# Melting-point scaling of diffusion-limited electromigration life: inference from lifetime data

## Statement

Two model interconnect metals, labelled 1 and 2, have melting temperatures $T_{m1}<T_{m2}$. A line fails when its end has drifted a critical length $\ell$. The premises are:

- The diffusivity is $D_i=D_0\exp(-Q_i/kT)$, with $Q_i=g\,kT_{mi}$ and the same dimensionless $g$ for both metals.
- The driving force has the constant magnitude $F$, and no stress gradient opposes it.
- $\ell$, $D_0$ and $F$ are equal for both metals and independent of temperature.

With $a_i=gT_{mi}=Q_i/k$ and $B=\ell k/(D_0F)$, the lifetime is

$$t_i(T)=B\,T\,e^{a_i/T}.$$

**Same temperature.** The lifetime ratio is

$$R(T)=\frac{t_2(T)}{t_1(T)}=\exp\!\left[\frac{g(T_{m2}-T_{m1})}{T}\right].$$

**Same lifetime.** Let $\rho=T_{m2}/T_{m1}$. The quantity $t/T$ is equal for the two metals at temperatures in the ratio $\rho$. The lifetimes themselves are equal when metal 1 is at $T$ and metal 2 at $T_2=\theta T$, where

$$\ln\theta+\frac{a_2}{\theta T}=\frac{a_1}{T}.$$

On the branch where lifetime falls with temperature, $\theta>\rho$. If the whole prefactor $BT$ is replaced by a constant, $\theta=\rho$.

**What lifetimes determine.** Lifetimes fix $B$, $a_1$ and $a_2$, hence $\rho=a_2/a_1$, $R$ and $\theta$. They do not fix $g$ and the melting temperatures separately: multiplying $g$ by a factor and dividing both melting temperatures by it leaves every lifetime unchanged. One melting temperature must be supplied to obtain $g$.

## Problem

The following lifetimes were made for this exercise and rounded as data are. They belong to the two model metals.

| Metal | Temperature (K) | Lifetime (h) |
|---|---:|---:|
| 1 | 540 | 340 |
| 1 | 620 | 25.5 |
| 2 | 900 | 2350 |
| 2 | 1050 | 123 |

The temperatures are taken as free of error. The errors of $\ln t$ are independent, with mean zero and standard deviation $\sigma=$ 0.05, rounding included. Metal 1 has an assumed melting temperature of 1400 K.

Infer $B$, $a_1$, $a_2$, $g$ and $T_{m2}$. Then find the lifetime ratio at 378 K, and the temperature at which metal 2 lives as long as metal 1 does at 378 K. Give the standard error of each result.

## Inversion formulas

For reading $j=1,2$ of metal $i$, in the order of the table, put

$$u_{ij}=\frac1{T_{ij}},\qquad y_{ij}=\ln\frac{t_{ij}/(1\ \mathrm h)}{T_{ij}/(1\ \mathrm K)},\qquad b=\ln\frac{B}{1\ \mathrm{h\,K^{-1}}}.$$

The model becomes linear, $y_{ij}=b+a_iu_{ij}$. Define for each metal

$$S_i=\sum_j u_{ij}^2,\quad p_i=\frac{\sum_j u_{ij}y_{ij}}{S_i},\quad q_i=\frac{\sum_j u_{ij}}{S_i},$$

$$b_i=\frac{u_{i1}y_{i2}-u_{i2}y_{i1}}{u_{i1}-u_{i2}},\qquad W_i=\frac{(u_{i1}-u_{i2})^2}{S_i}.$$

Here $b_i$ is the intercept that metal $i$ gives by itself. With $W=W_1+W_2$, the least-squares estimates are

$$\hat b=\frac{W_1b_1+W_2b_2}{W},\qquad \hat a_i=p_i-q_i\hat b.$$

The standard error of $\hat b$ is $\sigma/\sqrt W$. For constants $c_1,c_2$, the variance of $c_1\hat a_1+c_2\hat a_2$ is $\sigma^2V(c_1,c_2)$, where

$$V(c_1,c_2)=\frac{c_1^2}{S_1}+\frac{c_2^2}{S_2}+\frac{(c_1q_1+c_2q_2)^2}{W}.$$

## Proofs

### Lifetime and ratio

The Nernst–Einstein relation gives the drift velocity $v_i=D_iF/(kT)$. Since $v_i$ is constant in time,

$$t_i=\frac{\ell}{v_i}=\frac{\ell kT}{D_0F}\,e^{Q_i/kT}=BT\,e^{a_i/T}.$$

At a common temperature $BT$ cancels from $t_2/t_1$, leaving $\exp[(a_2-a_1)/T]$. Substituting $a_i=gT_{mi}$ gives $R(T)$.

### Equal lifetime

At $T_2=\rho T$ the exponents agree, because $a_2/(\rho T)=a_1/T$. Thus $t_2(\rho T)/(\rho T)=t_1(T)/T$, and $t_2(\rho T)=\rho\,t_1(T)$. Metal 2 still lives longer there by the factor $\rho$.

Equating $t_2(\theta T)$ with $t_1(T)$ and taking logarithms gives the stated equation for $\theta$. To locate its solution, let $x_1=a_1/T$ and

$$f(\theta)=\ln\theta+\frac{\rho x_1}{\theta}-x_1,\qquad f'(\theta)=\frac1\theta\left(1-\frac{\rho x_1}{\theta}\right).$$

Lifetime falls with temperature when $a_i/T>1$, since $d\ln t_i/dT=(1-a_i/T)/T$. For metal 2 at $\theta T$ this condition is $\theta<\rho x_1$, and there $f$ decreases. With $x_1>1$, the point $\theta=\rho$ lies on this branch and $f(\rho)=\ln\rho>0$. If also $f(\rho x_1)=\ln(\rho x_1)+1-x_1<0$, there is one root on the branch, and it exceeds $\rho$.

With a constant prefactor the term $\ln\theta$ is absent, and the equation gives $\theta=\rho$.

### Least-squares estimates

Fix $b$ and write $r_{ij}=y_{ij}-b$. Minimising $\sum_j(r_{ij}-a_iu_{ij})^2$ over $a_i$ gives

$$a_i=\frac{\sum_j u_{ij}r_{ij}}{S_i}=p_i-q_ib.$$

By Lagrange's identity, the remaining sum of squares for metal $i$ is

$$\sum_j r_{ij}^2-\frac{\left(\sum_j u_{ij}r_{ij}\right)^2}{S_i}=\frac{(u_{i2}r_{i1}-u_{i1}r_{i2})^2}{S_i}=W_i(b-b_i)^2.$$

The total $W_1(b-b_1)^2+W_2(b-b_2)^2$ is smallest at the weighted mean $\hat b$. Its minimum is

$$\frac{W_1W_2}{W}(b_1-b_2)^2.$$

This residual measures the disagreement between the two separately determined prefactors.

### Error propagation

Because the temperatures are free of error, $y_{ij}$ has the same error as $\ln t_{ij}$. The coefficients of $(y_{i1},y_{i2})$ in $p_i$ are proportional to $(u_{i1},u_{i2})$; those in $b_i$ are proportional to $(-u_{i2},u_{i1})$. Their scalar product is zero, so $p_i$ and $b_i$ are uncorrelated. Readings of different metals are independent. Hence $p_1$, $p_2$ and $\hat b$ are mutually uncorrelated, with

$$\operatorname{var}p_i=\frac{\sigma^2}{S_i},\qquad \operatorname{var}b_i=\frac{\sigma^2}{W_i},\qquad \operatorname{var}\hat b=\frac{\sigma^2}{W}.$$

Inserting $\hat a_i=p_i-q_i\hat b$ into $c_1\hat a_1+c_2\hat a_2$ and adding the variances gives $\sigma^2V(c_1,c_2)$.

For the lifetime ratio, $\ln R=(a_2-a_1)/T$ is linear in the parameters, so

$$\sigma_{\ln R}=\frac{\sigma}{T}\sqrt{V(-1,1)}.$$

For the melting-temperature ratio, $\delta\ln\rho=\delta a_2/a_2-\delta a_1/a_1$ to first order, so

$$\frac{\sigma_\rho}{\rho}=\sigma\sqrt{V(-1/a_1,\,1/a_2)}.$$

For equal lifetime, put $x_2=a_2/(\theta T)$. Differentiating the equation for $\theta$ at fixed $T$ gives

$$\delta T_2=\frac{\delta a_2-\theta\,\delta a_1}{x_2-1},\qquad \sigma_{T_2}=\frac{\sigma\sqrt{V(-\theta,1)}}{x_2-1}.$$

## Solution

**Test of the common prefactor.** Taken separately, the metals give $b_1=$ -21.61 and $b_2=$ -20.77. The standard error of their difference is $\sigma\sqrt{1/W_1+1/W_2}=$ 0.69. The difference is smaller than twice this value, so at that level the data are compatible with one common $B$.

**Fitted parameters.** The joint estimates are:

| Quantity | Estimate | Standard error |
|---|---:|---:|
| $b$ | -21.14 | 0.34 |
| $a_1$ (kK) | 11.15 | 0.20 |
| $a_2$ (kK) | 19.92 | 0.33 |
| $Q_1$ (eV) | 0.961 | 0.017 |
| $Q_2$ (eV) | 1.716 | 0.029 |
| $\rho$ | 1.786 | 0.005 |

The estimate of $b$ corresponds to $B=$ 6.6 × 10⁻¹⁰ h/K.

**Scaling constant and second melting temperature.** With the assumed $T_{m1}$ held fixed, $g=a_1/T_{m1}=$ 7.97 with standard error 0.14. The inferred melting temperature of metal 2 is $T_{m2}=\rho T_{m1}=$ 2500 K, with standard error 6.8 K. Changing the assumed $T_{m1}$ changes these two results, but leaves $a_1$, $a_2$, $R$ and $\theta$ as they are.

**Lifetime ratio.** At 378 K, $\ln R=$ 23.19 with standard error 0.37. Therefore $R=$ 1.2 × 10¹⁰, and one standard error in $\ln R$ multiplies or divides this ratio by 1.45.

**Temperature for equal lifetime.** Metal 2 matches the lifetime of metal 1 at 378 K when its own temperature is $T_2=$ 689.1 K, with standard error 2.1 K. The corresponding ratio is $\theta=$ 1.823. A temperature-independent prefactor with the same $a_1$ and $a_2$ would give $\rho T=$ 675.1 K.

The plot below shows the lifetimes of both metals against temperature, with $B$, $a_1$ and $a_2$ fixed at their joint estimates, together with the four readings. At 378 K the vertical distance between the curves gives the lifetime ratio $R$. The horizontal line marks the lifetime of metal 1 at that temperature and meets the curve of metal 2 at $T_2$.

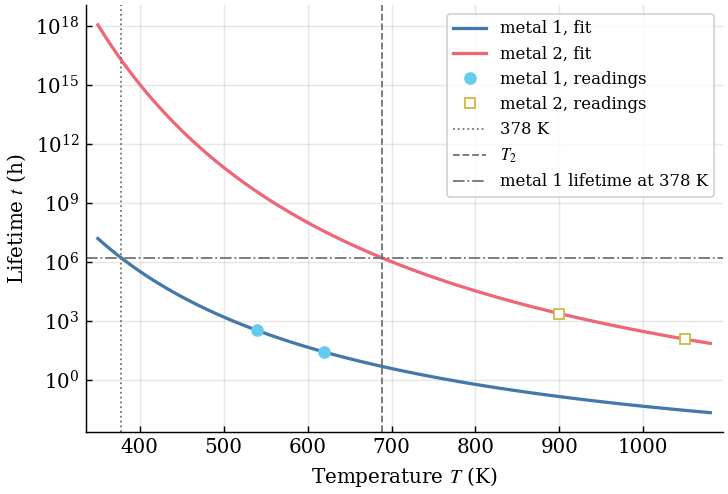

**Origin of the errors.** The error of the common intercept supplies 92 percent of the variance of $\ln R$, but 16 percent of the variance of $\ln\rho$. The difference follows from the last term of $V$. For $\ln R$ it contains $q_2-q_1$; for $\ln\rho$ it contains $q_2/a_2-q_1/a_1$. Since

$$q_i=\frac{\sum_j u_{ij}^2T_{ij}}{\sum_j u_{ij}^2},$$

$q_i$ is a weighted mean test temperature. The intercept error cancels from $\ln\rho$ to first order when these mean temperatures stand in the ratio $a_2/a_1=T_{m2}/T_{m1}$, that is, when both metals are tested at the same fraction of their melting temperatures.

The results at 378 K are those of the model metals, with the stated lifetime law holding from the test temperatures down to 378 K.